Cell volume from the metric tensor

1. Edges, angles and the metric

A cell is the parallelepiped spanned by three linearly independent vectors a₁, a₂, a₃ in Euclidean space. Their lengths are a, b, c. The angle α lies between a₂ and a₃, β between a₃ and a₁, and γ between a₁ and a₂, each taken strictly between 0 and π. Angles are in radians in formulas, and their numerical values are given in degrees. The metric tensor G is the symmetric matrix of scalar products, Gᵢⱼ = aᵢ·aⱼ.

Let A be the matrix whose columns hold the Cartesian components of a₁, a₂, a₃. The volume of the cell is base area times height, V = |a₁·(a₂ × a₃)| = |det A|.

Predict: each entry of G is a length squared. Which power of V can det G be?

The determinant has the dimension of length to the sixth power, which points to V². To prove it, note that entry ij of AᵀA is the scalar product of columns i and j of A, so G = AᵀA. The determinant of a product is the product of the determinants, and transposition leaves a determinant unchanged. Hence

det G = (det A)² = V².   (1)

Now write each aᵢ as its length times a unit vector eᵢ. Row i and column i of G each contain that length as a factor. Taking these factors out leaves the matrix of cosines C, with Cᵢⱼ = eᵢ·eⱼ, and

V = abc √D,   D = det C.   (2)

The edges set the scale, and the number D carries the whole dependence on the angles.

2. One oblique angle

Take a model monoclinic oxide crystal in which a₂ is perpendicular to the other two edges, so that α = γ = π/2. Its assumed edges are a = 1.2 nm, b = 0.3 nm and c = 0.6 nm, and its assumed oblique angle is β = 103.8°. The volumes computed from these values are those of the model. The metric, row by row, is

G = [ a², 0, ac cos β ]
    [ 0, b², 0 ]
    [ ac cos β, 0, c² ]

Predict: β is obtuse, so the off-diagonal entry is negative. Does that make the volume larger or smaller than abc?

The entry enters the determinant as its square, so its sign drops out:

det G = b²(a²c² − a²c² cos²β) = a²b²c² sin²β,

V = abc sin β.   (3)

The volume is smaller than abc. Equation (3) is the area ac sin β of the oblique face times the height b perpendicular to it, in agreement with (1).

In numbers, the diagonal entries of G are 1.44 nm², 0.0900 nm² and 0.360 nm², and the off-diagonal entry is −0.1717 nm². Then det G = 0.04400 nm⁶ and V = 0.2098 nm³, against abc = 0.2160 nm³.

Two of the three cosines vanish in this cell, so any term of D that multiplies different cosines is hidden. To expose such a term we need three oblique angles, and the same three vectors can supply them.

3. Three oblique angles from the same vectors

Let the lattice of the model be C-centred: it consists of the integer combinations of a₁, a₂, a₃ together with the same points shifted by (a₁ + a₂)/2. Call the cell of Section 2 the conventional cell, and define

p₁ = (a₁ − a₂)/2,   p₂ = (a₁ + a₂)/2,   p₃ = a₃.

All three are lattice vectors. Since a₁ = p₁ + p₂, a₂ = p₂ − p₁ and the centring shift is p₂, every lattice point is an integer combination of them. They therefore span a primitive cell.

Predict: what is its volume Vₚ? Try to answer before finding any of its angles.

The new Cartesian matrix is AP, where the columns of P are (1/2, −1/2, 0), (1/2, 1/2, 0) and (0, 0, 1). Since det P = 1/4 + 1/4 = 1/2,

Vₚ = V/2 = (abc/2) sin β = 0.1049 nm³.   (4)

A formula in terms of edges and angles has to reproduce this value. Because a₁ and a₂ are perpendicular, p₁ and p₂ have the same length, ℓ = √(a² + b²)/2. They lie on either side of a₁, each at an angle ψ/2 to it, where ψ is the angle between them:

cos(ψ/2) = a/(2ℓ),   sin(ψ/2) = b/(2ℓ).   (5)

Both have the scalar product (ac/2) cos β with p₃, so both make the same angle φ with it. Dividing that product by ℓc gives

cos φ = cos(ψ/2) cos β.   (6)

For the model, ℓ = 0.6185 nm, ψ = 28.07° and φ = 103.38°. None of the three angles of the primitive cell is a right angle, and its matrix of cosines is

C = [ 1, cos ψ, cos φ ]
    [ cos ψ, 1, cos φ ]
    [ cos φ, cos φ, 1 ]

4. Solving the model

Predict: C is unchanged when the labels 1 and 2 are exchanged. Which eigenvector does that suggest?

Try the combination that changes sign under the exchange, (1, −1, 0)/√2. Multiplying it by C returns the same vector times

λ₀ = 1 − cos ψ.

The plane perpendicular to it is spanned by (1, 1, 0)/√2 and (0, 0, 1). In that basis C acts as the 2 × 2 block

[ 1 + cos ψ, √2 cos φ ]
[ √2 cos φ, 1 ]

with trace 2 + cos ψ and determinant 1 + cos ψ − 2 cos²φ. Its eigenvalues are

λ₊ = 1 + (cos ψ)/2 + √((cos²ψ)/4 + 2 cos²φ),
λ₋ = 1 + (cos ψ)/2 − √((cos²ψ)/4 + 2 cos²φ).

The determinant of C is the product of its three eigenvalues:

D = (1 − cos ψ)(1 + cos ψ − 2 cos²φ).   (7)

Numerically λ₀ = 0.1176, λ₋ = 0.8919 and λ₊ = 1.990, and their product is D = 0.2089.

Predict: one oblique angle gave one factor of sine in (3). Do three oblique angles give the product of three sines, ℓ²c sin²φ sin ψ?

That guess yields 0.1022 nm³, which misses the value in (4). To see what (7) gives, use 1 − cos ψ = 2 sin²(ψ/2) and 1 + cos ψ = 2 cos²(ψ/2):

D = 4 sin²(ψ/2) [cos²(ψ/2) − cos²φ].   (8)

By (6) the square bracket is cos²(ψ/2) sin²β, so D = sin²ψ sin²β. By (5), ℓ² sin ψ = ab/2. Equation (2), with edges ℓ, ℓ, c, then gives

Vₚ = ℓ²c √D = (abc/2) sin β = 0.1049 nm³.

The determinant of the metric reproduces (4) for every choice of a, b, c and β.

5. Flattening the model

Keep ℓ, c and ψ fixed and treat φ as a free parameter.

Predict: can φ take any value between 0 and π?

A cell needs a positive volume, so by (8) it needs cos²φ < cos²(ψ/2). This means

ψ/2 < φ < π − ψ/2.   (9)

With the model's ψ, the angle φ is confined between 14.04° and 165.96°. The identity cos²x − cos²y = sin(y + x) sin(y − x) gives each end of the interval its own factor in (8):

D = 4 sin(φ + ψ/2) sin²(ψ/2) sin(φ − ψ/2).   (10)

Equation (6) shows what happens at the ends. As β runs from 0 to π, φ sweeps through the interval (9). In the limit β → 0, p₃ falls into the plane of p₁ and p₂, along their bisector. Then ψ = 2φ: one angle equals the sum of the other two, and the last factor of (10) vanishes. In the limit β → π, p₃ falls into the same plane but points against the bisector. Then 2φ + ψ = 2π: the three angles fill a full turn, and the first sine in (10) vanishes.

6. The general cell

Multiplying out (7) gives

D = 1 − 2 cos²φ − cos²ψ + 2 cos²φ cos ψ.

Predict: the angles of the primitive cell are φ, φ, ψ. What does this expression become for three unrelated angles α, β, γ?

The general matrix of cosines is

C = [ 1, cos γ, cos β ]
    [ cos γ, 1, cos α ]
    [ cos β, cos α, 1 ]

Expansion along the first row gives

D = (1 − cos²α) − cos γ (cos γ − cos α cos β) + cos β (cos γ cos α − cos β).

Collecting terms and using (2),

V = abc √(1 − cos²α − cos²β − cos²γ + 2 cos α cos β cos γ).   (11)

The model's 2 cos²φ is thus the sum of two squared cosines, and its last term is twice the product of all three.

Predict: equation (10) is 4 times a product of four sines. With s = (α + β + γ)/2, which four angles appear in the general case?

In the model s = φ + ψ/2, and subtracting each cell angle in turn leaves ψ/2, ψ/2 and φ − ψ/2. This suggests s, s − α, s − β and s − γ. For the proof, complete the square in cos γ:

D = sin²α sin²β − (cos γ − cos α cos β)².   (12)

Factor this difference of squares and apply the addition theorem for the cosine:

D = [cos(α − β) − cos γ] [cos γ − cos(α + β)].   (13)

By cos x − cos y = 2 sin((y + x)/2) sin((y − x)/2), the first bracket is 2 sin(s − α) sin(s − β) and the second is 2 sin s sin(s − γ). Therefore

V = 2abc √(sin s sin(s − α) sin(s − β) sin(s − γ)).   (14)

7. Which angles make a cell?

Predict: translate the two ways of flattening the model into conditions on α, β and γ.

The two brackets in (13) add up to 2 sin α sin β, which is positive, so they cannot both be negative. Hence D > 0 is equivalent to both being positive:

cos(α + β) < cos γ < cos(α − β).

The cosine decreases between 0 and π, so the right-hand inequality says γ > |α − β|. For the left-hand one, let m be the smaller of α + β and 2π − α − β. Then m lies between 0 and π and cos m = cos(α + β), so the inequality says γ < m. Written out, the conditions are

α < β + γ,   β < γ + α,   γ < α + β,   α + β + γ < 2π.   (15)

Every cell has D > 0 and so obeys (15). Conversely, suppose that (15) holds, so that √D is real and positive, and set

e₁ = (1, 0, 0),
e₂ = (cos γ, sin γ, 0),
e₃ = (cos β, (cos α − cos β cos γ)/sin γ, √D/sin γ).

The scalar products of different vectors are cos α, cos β and cos γ, as required. Since D is symmetric in the three angles, (12) also holds with α and γ exchanged, and this gives |e₃|² = cos²β + sin²β = 1. The triple product is √D, so the vectors are independent, and scaling them by a, b, c builds the cell.

A cell with given positive edges therefore exists if and only if each angle is below the sum of the other two and the three sum to less than 360°. For the angles φ, φ, ψ, the first two conditions in (15) reduce to ψ > 0 and the last two are the interval (9).

8. The model against the general formulas

Insert the angles and edges of each of the two cells in (11) and (14).

Quantity | Conventional cell | Primitive cell
Product of the edges (nm³) | 0.2160 | 0.2295
Sum of the squared cosines | 0.0569 | 0.8856
Twice the product of the cosines | 0 | 0.0945
Half-sum s (degrees) | 141.90 | 117.42
Volume from (11) (nm³) | 0.2098 | 0.1049
Volume from (14) (nm³) | 0.2098 | 0.1049
Volume from (3) or (4) (nm³) | 0.2098 | 0.1049

The three routes agree for each cell. Leaving the product of cosines out of (11) would not affect the conventional cell, but it would give 0.07761 nm³ for the primitive cell, less than the required half of V.

9. Three sets of angles to try

Predict: which of these sets (α, β, γ) can belong to a cell?

Set 1: 60°, 70°, 140°
Set 2: 110°, 120°, 135°
Set 3: 60°, 70°, 80°

In set 1, γ exceeds α + β. The factor sin(s − γ) is negative, D = −0.216, and no cell exists. In set 2 each angle is below the sum of the other two, but the total is 365°. The factor sin s is negative, D = −0.109, and again no cell exists. Set 3 satisfies (15) and has D = 0.6623. With the edges a, b, c of the model, its volume is 0.1758 nm³.

Predict: in (3), replacing β by π − β leaves the volume unchanged. Does the same hold when all three angles of set 3 are replaced by their supplements?

Each replacement reverses the sign of one cosine. The squares in (11) stay the same, but three reversals change the sign of the product term. The result is D = 0.5435 and the smaller volume 0.1592 nm³. Replacing two of the angles by their supplements keeps the sign of the product and hence the volume: it amounts to reversing the edge that those two angles share, which changes the sign of det A and leaves det G = V² unchanged.

A single arch passes through all four sets of angles when D is plotted against γ at α = 60° and β = 70°, because exchanging α and β, or replacing both by their supplements, leaves D unchanged. The arch lies above zero, and a cell exists, only between γ = |α − β| = 10° and γ = m = 130°. Set 3 at γ = 80° and its supplements at γ = 100° fall inside this interval, while set 2 at 135° and set 1 at 140° lie beyond its upper end.

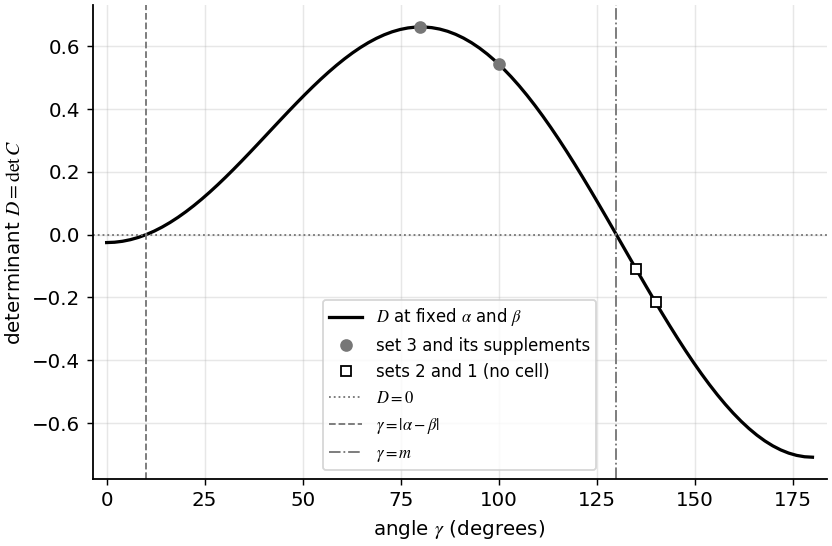

